Dear colleague,

The modulation bandwidth of your InGaN c-plane micro-LED follows, in the model below, from one quantity: the slope of the recombination rate against carrier density. The same slope, recorded against current, returns the carrier density itself. Here are the premises, the steps, and a worked case.

## Premises and conventions

1. The active region has total thickness $d$. Electrons and holes fill it uniformly with equal densities, $n=p$.
2. All of the current density $J$ considered here enters the active region and recombines there. Capture into the wells is instantaneous, and current that charges the junction capacitance is not counted in $J$. With $q>0$ the elementary charge, the generation rate per volume is
$$G=\frac{J}{qd}. \tag{1}$$
3. The recombination rate per volume is
$$R(n)=An+Bn^2+Cn^3,\qquad A\ge 0,\; B>0,\; C\ge 0, \tag{2}$$
with constant coefficients. The quadratic term is radiative, and the other two emit no light. Temperature and any built-in field along the growth axis are held fixed, so the c-plane orientation enters through the values of the coefficients.
4. Stimulated emission and reabsorption are left out, and a fixed fraction of the photons reaches the detector. The optical power is then $P=\kappa Bn^2$ with a constant $\kappa$.
5. The detector gives a photocurrent proportional to $P$, with no frequency dependence of its own.
6. The drive is a steady current plus a small sinusoid. I write $\omega=2\pi f$ and use complex amplitudes, whose real parts are the physical signals.

Carrier conservation then reads
$$\frac{dn}{dt}=\frac{J}{qd}-R(n). \tag{3}$$

## The operating point

In steady state $G_0=R(n_0)$. The derivative
$$R'(n)=A+2Bn+3Cn^2 \tag{4}$$
is positive for $n>0$, so $R$ rises steadily from zero without bound. Each $G_0>0$ therefore fixes one density $n_0>0$.

Two combinations of (2) and (4) will be useful:
$$nR'-R=Bn^2+2Cn^3\ge 0,\qquad 3R-nR'=2An+Bn^2\ge 0.$$
Together they say
$$R\le nR'\le 3R. \tag{5}$$

## Linearising the rate equation

Set $n=n_0+\delta n$ and $G=G_0+G_1e^{i\omega t}$, with $G_1=J_1/(qd)>0$. Expanding the recombination rate gives
$$R(n_0+\delta n)=R(n_0)+R'(n_0)\,\delta n+(B+3Cn_0)\,\delta n^2+C\,\delta n^3 .$$
The steady parts cancel in (3). Keeping the term linear in $\delta n$ leaves
$$\frac{d\,\delta n}{dt}=G_1e^{i\omega t}-\frac{\delta n}{\tau},\qquad \boxed{\frac1\tau=A+2Bn_0+3Cn_0^2}. \tag{6}$$
This $\tau$ is the differential lifetime. The factors 2 and 3 arise because a small excess of carriers changes $n^2$ and $n^3$ by $2n_0\,\delta n$ and $3n_0^2\,\delta n$.

The general solution of (6) is a forced oscillation plus a constant times $e^{-t/\tau}$. The second part dies out. For the first, insert $\delta n=n_1e^{i\omega t}$:
$$i\omega n_1=G_1-\frac{n_1}{\tau}\quad\Longrightarrow\quad n_1=\frac{G_1\tau}{1+i\omega\tau}. \tag{7}$$

How small a drive is sufficient? Let $m=J_1/J_0$ be the current modulation depth. From (7), $|n_1|\le G_1\tau$. From the left half of (5), $G_0\tau\le n_0$. Hence
$$\frac{|n_1|}{n_0}\le\frac{G_1\tau}{n_0}\le\frac{G_1}{G_0}=m .$$
Since $(B+3Cn_0)n_0\le R'(n_0)$ and $Cn_0^2\le R'(n_0)/3$, the dropped terms, evaluated on the linear solution, are at most $m+m^2/3$ times the retained recombination term. For the linear theory it is therefore sufficient that $m\ll1$, a condition you can set at the current source.

## From carriers to light

The optical power responds as
$$P=\kappa B(n_0+\delta n)^2=\kappa Bn_0^2+2\kappa Bn_0\,\delta n+\kappa B\,\delta n^2 .$$
The last term is at most $m/2$ times the linear one in magnitude, so it is dropped under the same condition. The optical amplitude is
$$P_1=2\kappa Bn_0n_1=\kappa G_1\,\frac{2Bn_0\tau}{1+i\omega\tau}. \tag{8}$$
Dividing by its low-frequency limit gives the normalised response
$$H(\omega)=\frac{1}{1+i\omega\tau},\qquad \boxed{|H(\omega)|=\frac{1}{\sqrt{1+\omega^2\tau^2}}}. \tag{9}$$

Equation (8) also shows what the nonradiative terms do. Its magnitude can be written as
$$|P_1|=\kappa G_1\,\frac{2Bn_0}{\sqrt{1/\tau^2+\omega^2}} .$$
At fixed $n_0$ and $G_1$, a larger $A$ or $C$ raises $1/\tau$ and so lowers $|P_1|$ at every frequency. The normalised curve becomes wider because the low-frequency plateau of $|P_1|$ sinks relative to its high-frequency tail. For $\omega\tau\gg1$ the amplitude tends to $2\kappa G_1Bn_0/\omega$, which contains neither $A$ nor $C$.

## Two bandwidths, both called 3 dB

By "3 dB" I mean a factor of one half in power, which is 3.01 dB. The question is which power is halved.

**Electrical convention.** The photocurrent amplitude is proportional to $|H|$, and the power it delivers to a resistive load is proportional to $|H|^2$. Halving that power requires
$$\frac{1}{1+\omega^2\tau^2}=\frac12\;\Longrightarrow\;\omega\tau=1,\qquad \boxed{f_{\rm el}=\frac{1}{2\pi\tau}}. \tag{10}$$

**Optical convention.** Here the amplitude of the optical power itself is halved:
$$\frac{1}{\sqrt{1+\omega^2\tau^2}}=\frac12\;\Longrightarrow\;\omega\tau=\sqrt3,\qquad \boxed{f_{\rm op}=\frac{\sqrt3}{2\pi\tau}}. \tag{11}$$

Because $|H|$ falls monotonically, each threshold is crossed once. The two figures describe the same diode and differ by the factor $\sqrt3$. A quoted bandwidth thus determines $\tau$ once its convention is known.

## Bandwidth against current

Suppose that the quadratic term dominates, which means $A/B\ll n_0\ll B/C$. The steady state is then $G_0=Bn_0^2$, so
$$n_0=\sqrt{\frac{J_0}{qdB}},\qquad \boxed{\frac1\tau=2Bn_0=2\sqrt{\frac{BJ_0}{qd}}}. \tag{12}$$
In this regime the bandwidth grows as the square root of the current density and falls as the inverse square root of the active thickness.

The relation to the full model can be made precise. Square (4), subtract $4BR$, and collect powers of $n$. The terms $4ABn$ and $4B^2n^2$ cancel, while $12BCn^3-4BCn^3$ leaves $8BCn^3$:
$$\frac{1}{\tau^2}=\frac{4BJ_0}{qd}+A^2+6ACn_0^2+8BCn_0^3+9C^2n_0^4. \tag{13}$$
No term on the right is negative. For constant coefficients, (12) is therefore a lower bound on $1/\tau$, and hence on both bandwidths, at any current.

Equation (13) also suggests a plot. If $C=0$, then
$$\frac1{\tau^2}=A^2+\frac{4B}{qd}\,J_0 ,$$
so $1/\tau^2$ against $J_0$ is a straight line with intercept $A^2$ and slope $4B/(qd)$. A positive $C$ lifts the curve above that line.

In the opposite limit, where the cubic term dominates, $n_0=(G_0/C)^{1/3}$ and
$$\frac1\tau=3Cn_0^2=3C^{1/3}G_0^{2/3}.$$
The exponent of the current has changed from $1/2$ to $2/3$.

## Recovering the density from the lifetime

In steady state $G=R(n)$, so $dG=R'(n)\,dn=dn/\tau$. Rearranged, $dn=\tau\,dG$. At zero current the density is zero, and integration gives
$$\boxed{n(J)=\int_0^{G}\tau\,dG'=\frac{1}{qd}\int_0^{J}\tau(J')\,dJ'}. \tag{14}$$
The integrand is the differential lifetime at each bias, measured with a small signal. Multiplying by $d$ gives the sheet density $nd=q^{-1}\int_0^J\tau\,dJ'$, for which the thickness is not needed.

Take $C=0$ as a check. With $\tau=(A^2+4BG)^{-1/2}$,
$$\int_0^G\frac{dG'}{\sqrt{A^2+4BG'}}=\frac{\sqrt{A^2+4BG}-A}{2B},$$
which is the positive root of $Bn^2+An=G$. For $A=0$ the lifetime diverges at zero current, but the integral still converges, to $\sqrt{G/B}$, in agreement with (12).

If your data start at some $J_a>0$, the integral gives a difference:
$$n(J)=n_a+\frac{1}{qd}\int_{J_a}^{J}\tau\,dJ'. \tag{15}$$
The missing constant can be bracketed from the first data point. Dividing (5) by $R'$ and using $R=G$ gives
$$G_a\tau_a\le n_a\le3G_a\tau_a. \tag{16}$$

One premise can be relaxed here. If $B$ depends on density, the slope of $R$ gains a term:
$$\frac1\tau=A+2Bn+3Cn^2+n^2\frac{dB}{dn}.$$
The step $dn=\tau\,dG$ uses the slope of $R$ and not its polynomial form. Equation (14) therefore survives as long as $R(0)=0$ and $R'>0$ for $n>0$. The bounds from (5) and (13), by contrast, were derived for constant coefficients.

## A worked case from 1000 to 10000 A/cm²

Consider a model micro-LED with a single c-plane InGaN well. I assume the following parameters:

- thickness $d$ = 3 nm
- $A$ = 10⁷ s⁻¹
- $B$ = 2 × 10⁻¹¹ cm³ s⁻¹
- $C$ = 10⁻³¹ cm⁶ s⁻¹

The results belong to this model. At each current density, (1) gives $G$, the positive root of $R(n)=G$ gives $n$, and (6), (10) and (11) give the rest. The middle row is the geometric mean of the two end currents. The last column is the electrical bandwidth from the bimolecular formula (12).

| $J$ (A/cm²) | $n$ (cm⁻³) | $\tau$ (ns) | $f_{\rm el}$ (MHz) | $f_{\rm op}$ (MHz) | $f_{\rm el}$ from (12) (MHz) |
|---|---|---|---|---|---|
| 1000 | 2.99 × 10¹⁹ | 0.679 | 234 | 406 | 205 |
| 3160 | 5.10 × 10¹⁹ | 0.353 | 450 | 780 | 365 |
| 10000 | 8.52 × 10¹⁹ | 0.179 | 891 | 1540 | 649 |

The last column lies below the full result in each row, as (13) demands. Across the range, the bandwidth rises by a factor of 3.80, whereas the square-root law gives 3.16. The corresponding mean exponent is 0.580, between the quadratic value $1/2$ and the cubic value $2/3$.

The reason is the cubic term. Its share of $1/\tau$ grows from 18.2 % at the lowest current to 38.9 % at the highest. Meanwhile the radiative share $2Bn\tau$ falls from 81.1 % to 60.9 %. By (8), that share is also the low-frequency fraction of the added carriers that recombine radiatively. Part of the extra bandwidth is thus paid for in modulated light per unit of modulated current.

The bandwidth of the full model leaves the square-root law as the current rises and bends towards the steeper line of the cubic limit, staying above both. Plotted is $f_{\rm el}$ against $J$, over a wider range than in the table, with $d$ = 3 nm, $A$ = 10⁷ s⁻¹, $B$ = 2 × 10⁻¹¹ cm³ s⁻¹ and $C$ = 10⁻³¹ cm⁶ s⁻¹ held fixed.

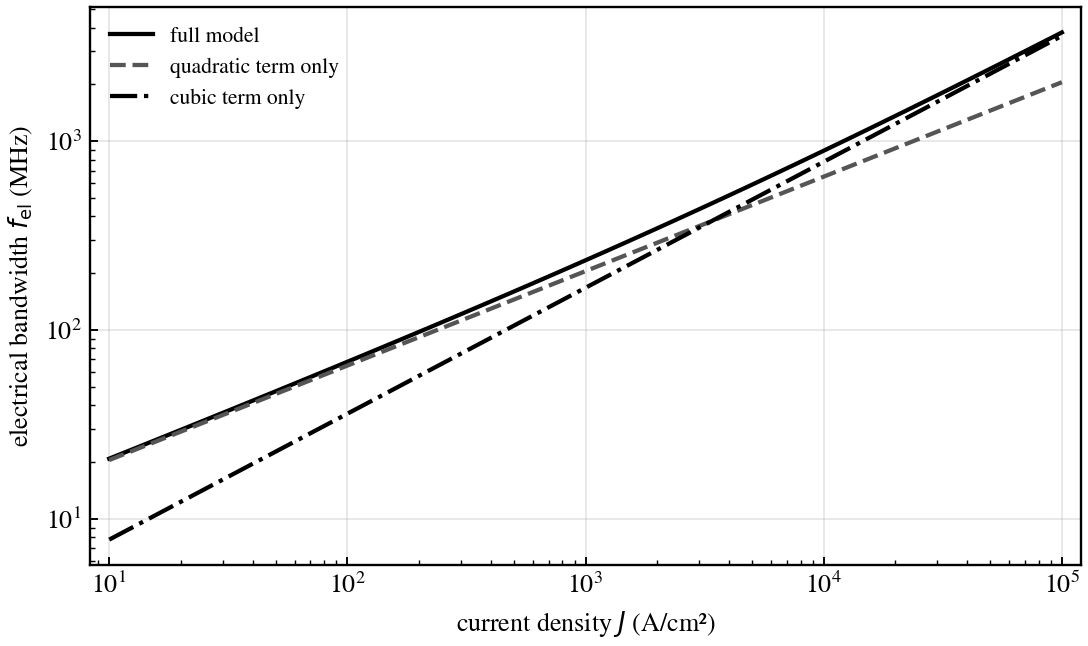

Now treat the table as data and recover the density. Since $\tau\,dG=G\tau\,d(\ln J)$, and the three currents are equally spaced in $\ln J$, Simpson's rule gives
$$n_b-n_a\approx\frac{\ln(J_b/J_a)}{6}\left(G_a\tau_a+4G_m\tau_m+G_b\tau_b\right),$$
where $a$, $m$ and $b$ label the rows from top to bottom. The result is 5.537 × 10¹⁹ cm⁻³. The difference between the two roots of the rate equation is 5.536 × 10¹⁹ cm⁻³.

For the constant, (16) places $n_a$ between 1.41 × 10¹⁹ and 4.24 × 10¹⁹ cm⁻³. Adding the Simpson result places $n_b$ between 6.95 × 10¹⁹ and 9.78 × 10¹⁹ cm⁻³, an interval that contains the tabulated value. It is narrower than the interval obtained by applying (16) directly at the highest current, because its width is $2G_a\tau_a$ instead of $2G_b\tau_b$. Each lifetime point you add below $J_a$ moves the unknown constant to a lower current, where $G\tau$, and with it the width of the bracket, is smaller: by (2) and (4),
$$\frac{d}{dn}\left(\frac{R}{R'}\right)=\frac{R'^2-RR''}{R'^2},\qquad R'^2-RR''=A^2+2ABn+2B^2n^2+4BCn^3+3C^2n^4>0 .$$